# How does the barrier of a reverse-biased Au/n-Si contact respond?

**Question.** A reverse-biased gold contact on n-type silicon emits electrons from the metal over a barrier. One condition is changed at a time: the bias, the doping, the temperature or the permittivity. In which direction does the barrier top move, by how much, and what happens to the emission current?

Cover each answer until you have written down a sign and a factor.

## 1. The model and its conventions

- $e>0$ is the elementary charge, and $x$ is the distance from the gold plane into the silicon.
- Gold is a planar ideal conductor. Silicon has the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, with the compiled static value $\varepsilon_r=$ 11.7 at 300 K (Ioffe Institute). This value is used for both the image force and the depletion layer, and at all temperatures below.
- The donors have uniform density $N$ and are fully ionized in a depletion layer of width $w$ that holds no mobile carriers.
- $\psi=\psi_0+V_R$ is the total band bending in volts, where $V_R$ is the reverse bias and $\psi_0$ the bending at zero bias.
- $F>0$ is the magnitude of the depletion field at the interface. The field pushes electrons away from the gold.
- $\Phi_B$ is the barrier without the image force, measured from the Fermi level of the gold. It is held fixed.
- $J$ is the magnitude of the thermionic current density from gold into silicon. Tunnelling is left out.

The starting state has $N=$ 10¹⁶ cm⁻³, $V_R=$ 1.5 V and $T=$ 300 K. The assumed model parameters are $\psi_0=$ 0.5 V and $\Phi_B=$ 0.7 eV. The total bending is then 2.00 V.

## 2. Where is the top of the barrier?

An electron at $x$ is attracted by an image charge $+e$ at $-x$. The separation is $2x$, so the attractive force is $e^2/(16\pi\varepsilon x^2)$. Integrating this force from $x$ to infinity gives the image energy $-e^2/(16\pi\varepsilon x)$. With the depletion field taken as uniform near the interface, the energy relative to $\Phi_B$ is

$$U(x)=-\frac{e^2}{16\pi\varepsilon x}-eFx .$$

**Predict.** If $F$ grows, does the maximum of $U$ move toward the gold or away from it?

**Answer.** At the maximum the image force balances the field force $eF$. A larger field force is balanced where the image force is larger, which is closer to the gold. Setting $U'(x)=0$ gives

$$x_m=\sqrt{\frac{e}{16\pi\varepsilon F}} .$$

Since $U''=-e^2/(8\pi\varepsilon x^3)<0$, this is a maximum. Both terms of $U$ equal $-eFx_m$ there, so the barrier is lowered by

$$\Delta W=-U(x_m)=2eFx_m=\sqrt{\frac{e^3F}{4\pi\varepsilon}} .$$

## 3. From bias to field to current

Gauss's law in the depletion layer gives the field magnitude $eN(w-x)/\varepsilon$. Its value at $x=0$ is $F=eNw/\varepsilon$, and its integral over the layer is $\psi=eNw^2/(2\varepsilon)$. Eliminating $w$ gives

$$F=\sqrt{\frac{2eN\psi}{\varepsilon}},\qquad w=\frac{2\psi}{F}.$$

Richardson's law with the lowered barrier and an effective Richardson constant $A^*$ reads

$$J=A^*T^2\exp\!\left(-\frac{\Phi_B-\Delta W}{kT}\right).$$

With $A^*$, $\Phi_B$, $T$ and $\varepsilon$ independent of $F$, $\ln J$ is linear in $\sqrt F$, with slope $\sqrt{e^3/(4\pi\varepsilon)}/(kT)$. The factor by which the lowering multiplies the current is

$$g=\exp\!\left(\frac{\Delta W}{kT}\right).$$

**Predict.** At fixed $N$ and $T$, which power of $\psi$ makes $\ln J$ a straight line?

**Answer.** The field goes as $\psi^{1/2}$ and the lowering as $F^{1/2}$. Hence $\ln J$ is linear in $\psi^{1/4}$.

For the starting state the formulas give:

- $F=$ 7.87 × 10⁶ V/m and $w=$ 509 nm
- $x_m=$ 1.98 nm and $\Delta W=$ 31.1 meV
- $g=$ 3.33

**Check the uniform field.** The depletion field falls linearly with $x$, which adds $eFx^2/(2w)$ to $U$. At $x_m$ this term equals $\Delta W\,x_m/(4w)$, because $eFx_m=\Delta W/2$. To first order in $x_m/w$, the lowering is therefore reduced by the fraction $x_m/(4w)=$ 9.72 × 10⁻⁴. The results below use the uniform-field formula.

## 4. Change one: more reverse bias

The bias is raised from 1.5 V to 7.5 V, with $N$ and $T$ fixed.

**Predict.** The bias grows by a factor of 5. Does $\Delta W$ also grow by 5?

**Reasoning.** The field is set by the total bending, which includes $\psi_0$. The bending goes from 2.00 V to 8.00 V, a factor of 4. The field therefore doubles, and the lowering grows by $4^{1/4}=\sqrt2$. The barrier top moves down and toward the gold.

**Calculation.** The lowering becomes 44.0 meV and $x_m$ becomes 1.40 nm. The current grows by

$$\frac{J_{\text{new}}}{J_{\text{old}}}=\exp\!\left(\frac{(\sqrt2-1)\,\Delta W_{\text{old}}}{kT}\right),$$

which is a factor of 1.65.

For a small change of bending, differentiation gives

$$\frac{d\ln J}{d\ln\psi}=\frac{\Delta W}{4kT}.$$

In the starting state this sensitivity is 0.301. To first order, one percent more bending thus raises the current by 0.301 percent.

## 5. Change two: heavier doping

The donor density is raised to 1.6 × 10¹⁷ cm⁻³, a factor of 16. The bias is adjusted so that $\psi$ keeps its starting value, because $\psi_0$ can depend on the doping.

**Predict.** What happens to $\Delta W$, and by which factor does $J$ change?

**Reasoning.** The density and the bending enter $F$ through their product $N\psi$. The field grows by the square root of the doping factor, which is 4, and the lowering by a further square root, which is 2. Doubling $\Delta W$ adds one more starting value of $\Delta W$ to the exponent. The current is therefore multiplied by the starting value of $g$.

**Calculation.** The lowering becomes 62.2 meV, and the current grows by a factor of 3.33. The barrier top now lies at 0.989 nm. Since $x_m$ is halved while $w$ falls to a quarter, the ratio $x_m/w$ doubles. The first-order reduction from the nonuniform field becomes the fraction 0.00194.

The energy $U$ relative to $\Phi_B$ is plotted against the distance $x$ from the gold for the starting state, for the bending raised to 8.00 V at the starting doping, and for the heavier doping at the starting bending. The permittivity is fixed at $\varepsilon_r=$ 11.7, and the field is taken as uniform. From each curve to the next the field doubles, and the marked barrier top moves down and toward the gold.

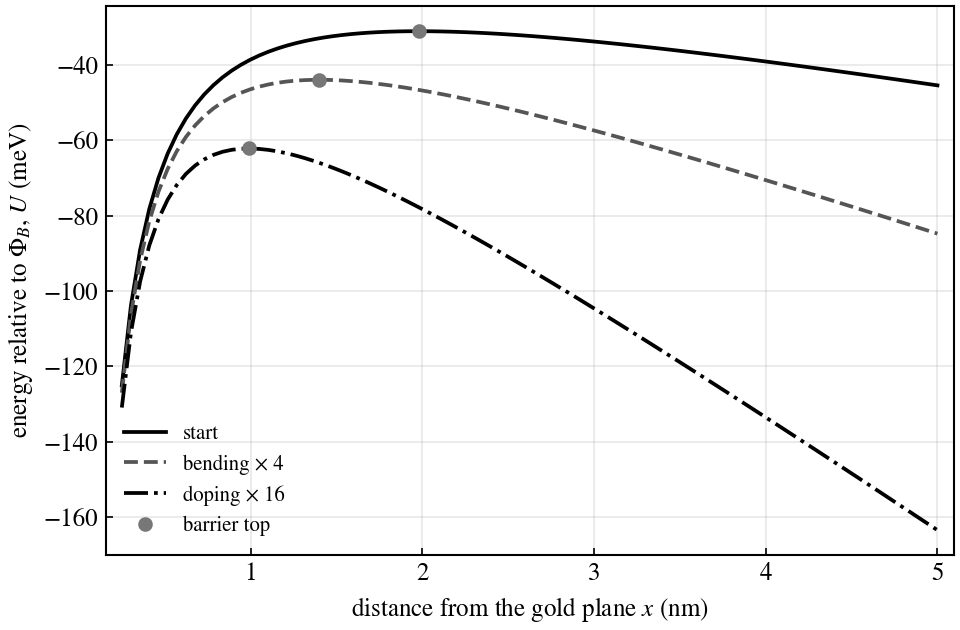

## 6. Change three: a warmer contact

The temperature is raised from 300 K to 400 K. The doping is the starting one, and the bias is adjusted to keep $\psi$ fixed.

**Predict.** Give three signs: for $\Delta W$, for $g$ and for $J$.

**Reasoning.** No temperature appears in $\Delta W$ at fixed $F$ and $\varepsilon$, so the barrier top stays where it is. The same lowering is now divided by a larger $kT$, so $g$ falls. The current still rises: the remaining barrier $\Phi_B-\Delta W$ is positive and is also divided by a larger $kT$, and the prefactor $T^2$ grows.

**Calculation.** The exponent $\Delta W/(kT)$ shrinks to 3/4 of its value, so $g$ goes from 3.33 to $g^{3/4}=$ 2.47. The current itself changes by

$$\frac{J_2}{J_1}=\left(\frac{T_2}{T_1}\right)^2\exp\!\left[\frac{\Phi_B-\Delta W}{k}\left(\frac1{T_1}-\frac1{T_2}\right)\right],$$

which is a factor of 1150 for the assumed barrier. A plot of $\ln J$ against $\sqrt F$ thus lies higher at this field and has a smaller slope.

## 7. Change four: a larger permittivity

Silicon is replaced by a model semiconductor with twice the permittivity. The values of $N$, $\psi$, $T$, $\Phi_B$ and $A^*$ are those of the starting state.

**Predict.** The formula for $\Delta W$ contains $\varepsilon^{-1/2}$. Is the lowering reduced by $2^{-1/2}$?

**Reasoning.** That factor holds at fixed field. Here the field also falls, as $\varepsilon^{-1/2}$, which contributes another $\varepsilon^{-1/4}$ to the lowering. Together,

$$\Delta W\propto\varepsilon^{-3/4},\qquad x_m\propto(\varepsilon F)^{-1/2}\propto\varepsilon^{-1/4}.$$

The lowering and $x_m$ both decrease, and so does the current.

**Calculation.** The lowering is multiplied by $2^{-3/4}=$ 0.595 and becomes 18.5 meV. The current is multiplied by 0.614.

## 8. Change five: vacuum at the same field

The silicon is replaced by vacuum, and an external electrode maintains the starting field $F$ at the gold plane.

**Predict.** Does the lowering rise or fall, and does the exponent $-3/4$ apply?

**Reasoning.** The image force is no longer reduced by $\varepsilon_r$, so the lowering rises. The field is held fixed, so the exponent is $-1/2$. Both $\Delta W$ and $x_m$ grow by $\sqrt{\varepsilon_r}$.

**Calculation.** The factor is 3.42, and the lowering becomes 106 meV. For vacuum, the lowering in eV is 3.79 × 10⁻⁵ times the square root of $F$ in V/m. The emission barriers of the two interfaces can differ, so the comparison here covers $\Delta W$, $x_m$ and $g$, but not $J$.

## 9. Compare your predictions

| State | $\Delta W$ (meV) | $x_m$ (nm) | $g$ |
|---|---:|---:|---:|
| Start | 31.1 | 1.98 | 3.33 |
| Bending × 4 | 44.0 | 1.40 | 5.48 |
| Doping × 16 | 62.2 | 0.989 | 11.1 |
| Temperature 400 K | 31.1 | 1.98 | 2.47 |
| Permittivity × 2 | 18.5 | 1.66 | 2.05 |
| Vacuum, same $F$ | 106 | 6.77 | 61.4 |

## 10. Two predictions without hints

**A.** Which reverse bias doubles the starting $\Delta W$ at fixed doping?

**B.** The doping is doubled and the total bending is halved. What happens to $\Delta W$, $J$ and $w$ at fixed temperature?

**Answer A.** Since $\Delta W\propto\psi^{1/4}$, the bending must grow by $2^4=16$. Subtracting $\psi_0$ from the new bending gives $V_R=$ 31.5 V.

**Answer B.** The product $N\psi$ is unchanged, so $F$, $\Delta W$ and $J$ are unchanged. The width $w=2\psi/F$ is halved.